# Absorbed-photon shot noise in a resist area

Let $N$ be the number of photons that enter a resist film through an area $A$ of its top face during one exposure, and let $K$ be the number of these that the film absorbs. The goal is the probability distribution of $K$ and its relative standard deviation, $\sigma_K/\langle K\rangle$. Angle brackets denote the mean over many exposures with identical settings.

## Premises and conventions

- **Dose.** $D$ is the mean energy per area that enters the film. Light reflected at the top face is not counted in $D$.
- **Photon energy.** The light has one vacuum wavelength $\lambda$, so each photon carries $E = hc/\lambda$.
- **Poisson illumination.** $N$ has a Poisson distribution.
- **Absorption.** Photons travel along the film normal. A photon that has reached any depth is absorbed within the next short distance $\delta$ with probability $a\delta + o(\delta)$. The coefficient $a$ is the same at every depth and throughout the exposure. It refers to intensity and to the natural exponential.
- **Geometry.** The film has thickness $T$. There is no scattering, and no light returns from the bottom face.
- **Independence.** For a given $N$, the photons are absorbed or transmitted independently of one another.

All of $D, A, E, a, T$ are positive.

## Step 1: the mean number of incident photons

The mean energy entering through $A$ is $DA$. It also equals $E\langle N\rangle$, because each photon carries $E$. Hence

$$\mu \equiv \langle N\rangle = \frac{DA}{E}, \qquad P(N=n) = e^{-\mu}\frac{\mu^n}{n!}, \quad n = 0, 1, 2, \dots$$

## Step 2: the fate of one photon

> **Predict.** Cut the film into $m$ equal slabs. What is the probability that a photon passes through all of them, and what does it become as $m$ grows?

Each slab has thickness $T/m$. A photon that reaches a slab passes through it with probability $1 - aT/m + o(1/m)$. The probability of passing all $m$ slabs is the product of these conditional probabilities:

$$P(\text{transmitted}) = \left[1 - \frac{aT}{m} + o\!\left(\frac1m\right)\right]^m .$$

The logarithm of the right-hand side is $m\ln[1 - aT/m + o(1/m)]$. Since $\ln(1-u) = -u + o(u)$ for small $u$, this logarithm tends to $-aT$ as $m\to\infty$. The left-hand side does not depend on $m$, so it equals the limit:

$$P(\text{transmitted}) = e^{-aT}, \qquad p \equiv P(\text{absorbed}) = 1 - e^{-aT}.$$

Because $aT>0$, the absorption probability satisfies $0<p<1$.

## Step 3: absorption when the incident number is known

Suppose that exactly $n$ photons enter. Each is absorbed with probability $p$, independently of the others. A particular set of $k$ absorbed photons, with the other $n-k$ transmitted, has probability $p^k(1-p)^{n-k}$. There are $\binom nk$ such sets, so

$$P(K=k\mid N=n) = \binom nk p^k(1-p)^{n-k}, \qquad 0\le k\le n.$$

This is a binomial distribution with mean $np$ and variance $np(1-p)$.

## Step 4: absorption when the incident number fluctuates

> **Predict.** The incident number is Poisson, and absorption adds a second random selection. Will the variance of $K$ be larger than its mean, smaller, or equal to it?

To find out, sum over all incident numbers that can produce $k$ absorptions:

$$P(K=k) = \sum_{n=k}^{\infty} e^{-\mu}\frac{\mu^n}{n!}\binom nk p^k(1-p)^{n-k}.$$

Write $n=k+j$, where $j$ is the number of transmitted photons. The factorials then combine as

$$\frac{1}{(k+j)!}\binom{k+j}{k} = \frac{1}{k!\,j!}.$$

Splitting $\mu^{k+j}$ into $\mu^k\mu^j$ separates the absorbed part from the transmitted part:

$$P(K=k) = e^{-\mu}\frac{(\mu p)^k}{k!}\sum_{j=0}^{\infty}\frac{[\mu(1-p)]^j}{j!}.$$

The remaining sum is the exponential series, with value $e^{\mu(1-p)}$. Therefore

$$P(K=k) = e^{-\mu p}\frac{(\mu p)^k}{k!}.$$

The absorbed number is again Poisson, now with parameter

$$q \equiv \mu p = \frac{DA}{E}\left(1-e^{-aT}\right).$$

## Step 5: mean and variance

The answer to the prediction follows from two sums. In the first, the term $k=0$ vanishes and one factor $k$ cancels:

$$\langle K\rangle = \sum_{k=1}^{\infty} k\,e^{-q}\frac{q^k}{k!} = q\sum_{k=1}^{\infty}e^{-q}\frac{q^{k-1}}{(k-1)!} = q.$$

In the second, the terms $k=0$ and $k=1$ vanish and two factors cancel:

$$\langle K(K-1)\rangle = q^2\sum_{k=2}^{\infty}e^{-q}\frac{q^{k-2}}{(k-2)!} = q^2.$$

Since $K^2 = K(K-1)+K$, the variance is

$$\sigma_K^2 = \langle K^2\rangle-\langle K\rangle^2 = q^2+q-q^2 = q.$$

The variance equals the mean.

## Step 6: the relative standard deviation

Dividing $\sigma_K=\sqrt q$ by $\langle K\rangle=q$ gives $q^{-1/2}$, or

$$\boxed{\frac{\sigma_K}{\langle K\rangle} = \left[\frac{DA\left(1-e^{-aT}\right)}{E}\right]^{-1/2}}$$

under the stated premises.

## Step 7: where the variance comes from

> **Predict.** If the source delivered the same number of photons in every exposure, would the absorbed number still fluctuate?

The law of total variance separates the two sources of randomness. It applies here because $N$ and $K$ have finite variances:

$$\sigma_K^2 = \big\langle \operatorname{Var}(K\mid N)\big\rangle + \operatorname{Var}\big(\langle K\mid N\rangle\big).$$

From Step 3, $\operatorname{Var}(K\mid N)=Np(1-p)$ and $\langle K\mid N\rangle=Np$. The Poisson incident number has mean and variance $\mu$, so

$$\sigma_K^2 = \underbrace{\mu p(1-p)}_{\text{random absorption}} + \underbrace{\mu p^2}_{\text{random arrival}} = \mu p.$$

This reproduces the variance of Step 5. With a fixed incident number, the second term disappears and the first remains. The absorbed number would still fluctuate, because $0<p<1$.

The incident number has relative standard deviation $\mu^{-1/2}$. The absorbed number has $(\mu p)^{-1/2}$, which is larger by the factor $p^{-1/2}$.

## Step 8: scaling with area and thickness

> **Predict.** The side of a square resist area is doubled at fixed dose, wavelength and film. What happens to the relative standard deviation?

The area becomes four times as large, and so does $q$. The relative standard deviation is halved.

Thickness acts through $p$. When $T$ increases at fixed $D$, $A$, $E$ and $a$, the probability $1-e^{-aT}$ rises towards 1. The relative standard deviation therefore falls towards $\mu^{-1/2}$, the value for the incident photons.

## Numerical illustration: a model tin-oxo resist

Take a model tin-oxo film of thickness 20 nm, exposed at a wavelength of 13.5 nm. The dose entering the film is 30 mJ/cm², and the counted area is a square of side 10 nm. The absorption coefficient is an assumed parameter of the model, $a$ = 0.02 nm⁻¹.

> **Predict.** Which number sets the noise: the photons that enter the square, or those absorbed beneath it?

By Step 6 it is the absorbed number. The calculation proceeds in order:

| Quantity | Formula | Value |
|---|---|---|
| Photon energy | $E=hc/\lambda$ | 91.8 eV |
| Mean incident number | $\mu=DA/E$ | 2040 |
| Absorption probability | $p=1-e^{-aT}$ | 0.330 |
| Mean absorbed number | $q=\mu p$ | 672 |
| Standard deviation of the absorbed number | $\sqrt q$ | 25.9 |
| Relative standard deviation | $q^{-1/2}$ | 3.86 % |

For this model film, the absorbed-photon shot noise in the square is 3.86 % of the mean absorbed number. The incident number has a relative standard deviation of 2.21 %.

Film thickness $T$ is varied in the plot of $\sigma_K/\langle K\rangle$, with the dose held at 30 mJ/cm², the wavelength at 13.5 nm, the side of the square at 10 nm and $a$ at 0.02 nm⁻¹. The curve falls steeply for thin films, then flattens towards the horizontal line at $\mu^{-1/2}$, the value for the incident photons. The vertical line marks the model film, which lies on the steep part, well above that limit.

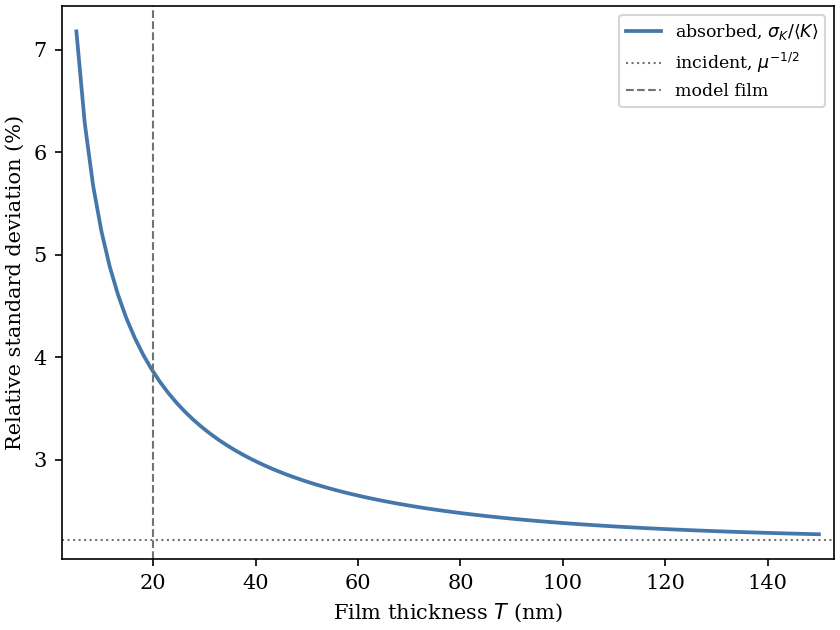

